# Photocatalytic rate law when adsorption is not equilibrated: acetone on TiO2 in air

I want the steady rate at which acetone is consumed on an illuminated TiO2 film, without assuming that adsorption stays in equilibrium while the light removes adsorbed molecules. The outcome is a rate law of Langmuir form whose apparent adsorption constant depends on the light intensity.

## Premises and conventions

1. The surface has $N_s$ identical sites per unit area. Each holds at most one acetone molecule, and neighbours do not interact. The coverage $\theta$ is the occupied fraction.
2. $c$ is the acetone concentration in the gas directly at the surface, so any transport resistance in the gas lies outside this model.
3. Per site, acetone adsorbs at the rate $k_a c(1-\theta)$, desorbs at $k_d\theta$, and is consumed by the photoreaction at $k\theta$. The consumption step is irreversible, and its products leave the site free at once.
4. Temperature, oxygen content and humidity are fixed, and their influence is contained in the constants. $k_a$ and $k_d$ are positive and do not depend on the light.
5. All sites receive the same intensity $I$, and $k=aI^b$ with $a>0$ and $b>0$.

I write $r$ for the acetone consumption per site and time. The rate per area is $N_s r$. The constants $k$ and $k_d$ have the unit 1/s, and $k_a$ has the unit m³/(mol s).

## Coverage balance and its steady state

Premise 3 gives

$$\frac{d\theta}{dt}=k_a c(1-\theta)-k_d\theta-k\theta. \tag{1}$$

I collect the terms in $\theta$ and define $\lambda=k_a c+k_d+k$:

$$\frac{d\theta}{dt}=k_a c-\lambda\theta .$$

For constant $c$ and $I$ this is a linear equation with constant coefficients. Its solution is

$$\theta(t)=\theta_s+\left[\theta(0)-\theta_s\right]e^{-\lambda t},\qquad
\theta_s=\frac{k_a c}{k_a c+k_d+k}. \tag{2}$$

Since $\lambda>0$, every initial coverage relaxes to $\theta_s$, with time constant $1/\lambda$.

## When the concentration drifts

In a closed vessel $c$ changes with time, and I need a condition for using $\theta_s(c(t))$ in place of $\theta(t)$. Let $I$ be constant, let $\kappa=k_d+k$, and let $\delta=\theta-\theta_s(c(t))$. Because $k_a c-\lambda\theta=-\lambda\delta$,

$$\frac{d\delta}{dt}=-\lambda\delta-\frac{d\theta_s}{dc}\frac{dc}{dt},
\qquad \frac{d\theta_s}{dc}=\frac{k_a\kappa}{\lambda^2}.$$

Since $\lambda\ge\kappa$, the derivative obeys $d\theta_s/dc\le k_a/\kappa$. Let $|dc/dt|\le G$. Variation of constants then gives

$$|\delta(t)|\le|\delta(0)|e^{-\kappa t}+\frac{k_aG}{\kappa}\int_0^t e^{-\kappa(t-s)}ds
\le|\delta(0)|e^{-\kappa t}+\frac{k_aG}{\kappa^2}. \tag{3}$$

The pseudo-steady state is therefore justified after the initial transient, $\kappa t\gg1$, if $k_aG/\kappa^2$ is small compared with $\theta_s$. Under this condition I use $\theta=\theta_s$ from here on.

## The rate law

The photoreaction consumes $r=k\theta$ per site, so

$$r=\frac{k\,k_a c}{k_a c+k_d+k}. \tag{4}$$

I divide numerator and denominator by $k_d+k$:

$$r=\frac{k\,K_{app}\,c}{1+K_{app}\,c},\qquad K_{app}=\frac{k_a}{k_d+k}. \tag{5}$$

At fixed intensity this has the Langmuir form in $c$. The constant in it is not the equilibrium constant $K=k_a/k_d$. Its reciprocal is

$$\frac1{K_{app}}=\frac{k_d+k}{k_a}=\frac1K+\frac{k}{k_a}=\frac1K+\frac{a}{k_a}I^b. \tag{6}$$

Thus $1/K_{app}$ is linear in $k$, with intercept $1/K$ and slope $1/k_a$. It is linear in $I^b$ as well, and linear in $I$ itself if $b=1$. By (5), $1/K_{app}$ is also the concentration at which $r=k/2$. Stronger light moves this half-saturation point to higher concentration.

## Reading the constants from rates

Taking the reciprocal of (5) gives

$$\frac1r=\frac1k+\frac{1}{kK_{app}}\,\frac1c. \tag{7}$$

At one intensity, a line of $1/r$ against $1/c$ has intercept $1/k$, and intercept divided by slope is $K_{app}$. With two intensities, marked by one and two primes, (6) yields

$$k_a=\frac{k''-k'}{1/K_{app}''-1/K_{app}'},\qquad k_d=\frac{k_a}{K_{app}'}-k'. \tag{8}$$

These formulas need the rate per site. If I know just the rate per area, I multiply (4) by $N_s$ and regroup:

$$N_s r=\frac{(N_sk)(N_sk_a)c}{(N_sk_a)c+N_sk_d+N_sk}.$$

Steady rates per area therefore determine the products $N_sk$, $N_sk_a$ and $N_sk_d$. Since the right-hand side contains $N_s$ in these products alone, steady rates per area cannot split them.

## Weak and strong light

I compare $k$ with $k_d+k_a c$ at fixed $c$.

**Weak light,** $k\ll k_d+k_a c$. Dropping $k$ from the denominator of (4) leaves the equilibrated law

$$r_{eq}=k\,\frac{Kc}{1+Kc},$$

which is proportional to $I^b$. The ratio of the two laws is

$$\frac{r_{eq}}{r}=\frac{k_a c+k_d+k}{k_a c+k_d}=1+\frac{k}{k_d+k_a c}. \tag{9}$$

The equilibrated law thus overestimates the rate whenever $k>0$. For $K_{app}$ to approach $K$, (6) demands the stricter condition $k\ll k_d$.

**Strong light,** $k\gg k_d+k_a c$. I write (4) as

$$r=k_a c\,\frac{k}{k+k_d+k_a c}\;\longrightarrow\;k_a c. \tag{10}$$

The limit contains no light intensity. In this limit $\theta\to0$, so nearly all sites are empty, and each adsorbed molecule reacts before it can desorb. The supply $k_a c$ then sets the rate. Half of this limit is reached at $k=k_d+k_a c$, that is, at

$$I_{1/2}=\left(\frac{k_d+k_a c}{a}\right)^{1/b}. \tag{11}$$

Between the two limits I use the local order in intensity. From $\ln r=\ln k+\ln(k_a c)-\ln(k+k_d+k_a c)$ and $d\ln k/d\ln I=b$,

$$\frac{\partial\ln r}{\partial\ln I}=b\left(1-\frac{k}{\lambda}\right)=b\,\frac{k_d+k_a c}{k+k_d+k_a c}. \tag{12}$$

It falls from $b$ in weak light to zero in strong light. The local order in acetone follows in the same way:

$$\frac{\partial\ln r}{\partial\ln c}=1-\frac{k_a c}{\lambda}=1-\theta. \tag{13}$$

As the light empties the surface, the order in acetone rises towards one.

## Numerical illustration: trace acetone over a TiO2 film

I take air at 295 K and 1 atm with an acetone mole fraction of 5 × 10⁻⁷, held constant by flow. The ideal-gas law gives $c=$ 2.07 × 10⁻⁵ mol/m³.

For the site density I assume that the film exposes rutile (110) faces with one acetone site per surface cell. The lattice vectors in this plane are generated by $[1\bar10]$ and $[001]$. They are perpendicular, with lengths $\sqrt2\,\ell_a$ and $\ell_c$, where $\ell_a$ and $\ell_c$ are the lattice constants. The cell area is therefore $\sqrt2\,\ell_a\ell_c$. With the compiled values $\ell_a=$ 4.59308 Å and $\ell_c=$ 2.95889 Å (295 K; listed by Burdett 1987), $N_s=1/(\sqrt2\,\ell_a\ell_c)=$ 5.20 × 10¹⁸ m⁻².

The kinetic constants are assumed parameters of the model:

- $k_a=$ 100 m³/(mol s)
- $k_d=$ 0.001 s⁻¹
- $b=$ 0.5
- $k=$ 0.001 s⁻¹ at $I=$ 10 W/m², which fixes $a$

I check $k_a$ against the supply of molecules from the gas. For a Maxwellian gas, the collision rate on one cell is $N_A c\sqrt{k_BT/(2\pi m)}/N_s$. With $m=$ 58.08 amu, dividing $k_a c$ by this rate gives an adsorption probability of 1.05 × 10⁻⁵ per collision with an empty cell. It is below one, as it must be.

The adsorption supply is $k_a c=$ 0.00207 s⁻¹, and $k_d+k_a c=$ 0.00307 s⁻¹. Equations (2), (4), (6) and (12) then give:

| $I$ (W/m²) | $k$ (s⁻¹) | $1/K_{app}$ (mol/m³) | $\theta$ | $r$ (s⁻¹) | $r/(k_a c)$ | order in $I$ |
|---|---|---|---|---|---|---|
| 1 | 3.16 × 10⁻⁴ | 1.32 × 10⁻⁵ | 0.611 | 1.93 × 10⁻⁴ | 0.0935 | 0.453 |
| 10 | 0.00100 | 2.00 × 10⁻⁵ | 0.508 | 5.08 × 10⁻⁴ | 0.246 | 0.377 |
| 100 | 0.00316 | 4.16 × 10⁻⁵ | 0.332 | 0.00105 | 0.508 | 0.246 |
| 1000 | 0.0100 | 1.10 × 10⁻⁴ | 0.158 | 0.00158 | 0.765 | 0.117 |

From the first to the last row, $k$ grows by a factor of 31.6, while the rate grows by a factor of 8.18. The difference is the loss of coverage. By (11), half of the light-independent limit is reached at 94.0 W/m². The relaxation time $1/\lambda$ is 296 s in the weakest light and 76.5 s in the strongest.

At 1000 W/m² the equilibrated law would give 0.00674 s⁻¹, which is 4.26 times the rate from (4). That value exceeds the supply $k_a c$, so it cannot be a steady rate in this model. The steady consumption per area at this intensity is $N_s r=$ 8.23 × 10¹⁵ molecules per m² and second, below the light-independent limit $N_sk_a c=$ 1.07 × 10¹⁶ m⁻² s⁻¹.

The comparison of the equilibrated law with the full law (4) is plotted here against the light intensity, at fixed $c=$ 2.07 × 10⁻⁵ mol/m³ with $k_a=$ 100 m³/(mol s), $k_d=$ 0.001 s⁻¹, $b=$ 0.5 and the same $a$ as in the table. The two rates nearly coincide in weak light, but in strong light $r$ bends towards the supply $k_a c$ while $r_{eq}$ keeps rising. The equilibrated law crosses the supply line at $I_{1/2}=$ 94.0 W/m², where the full law has reached half of it.

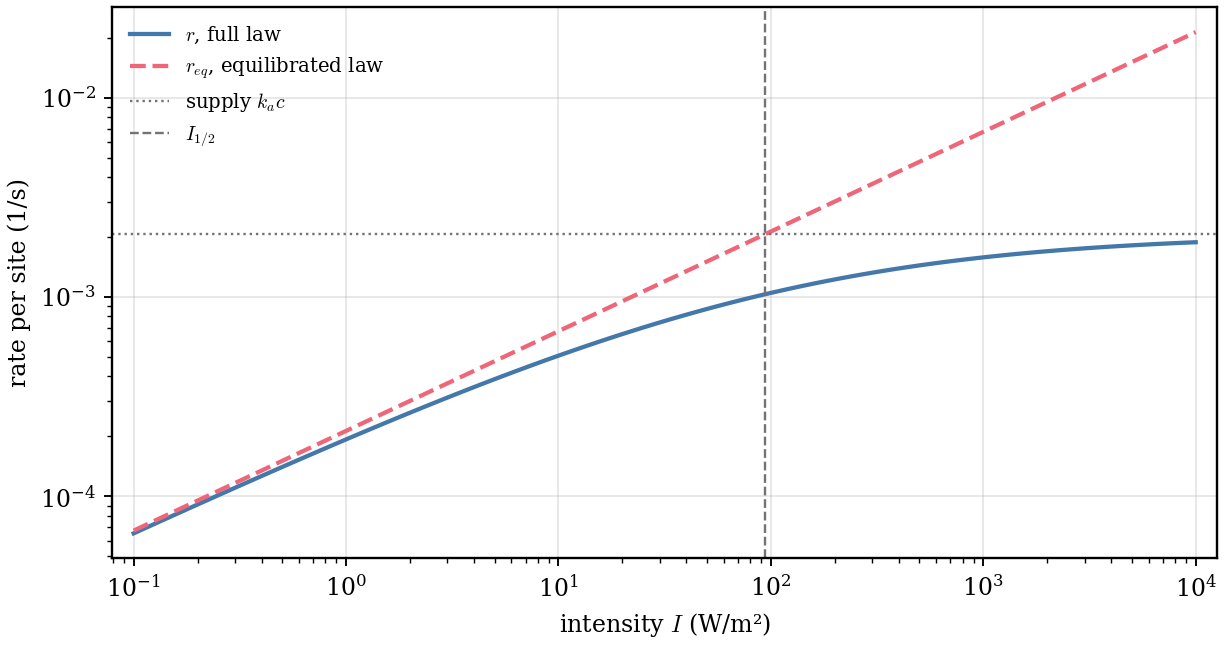

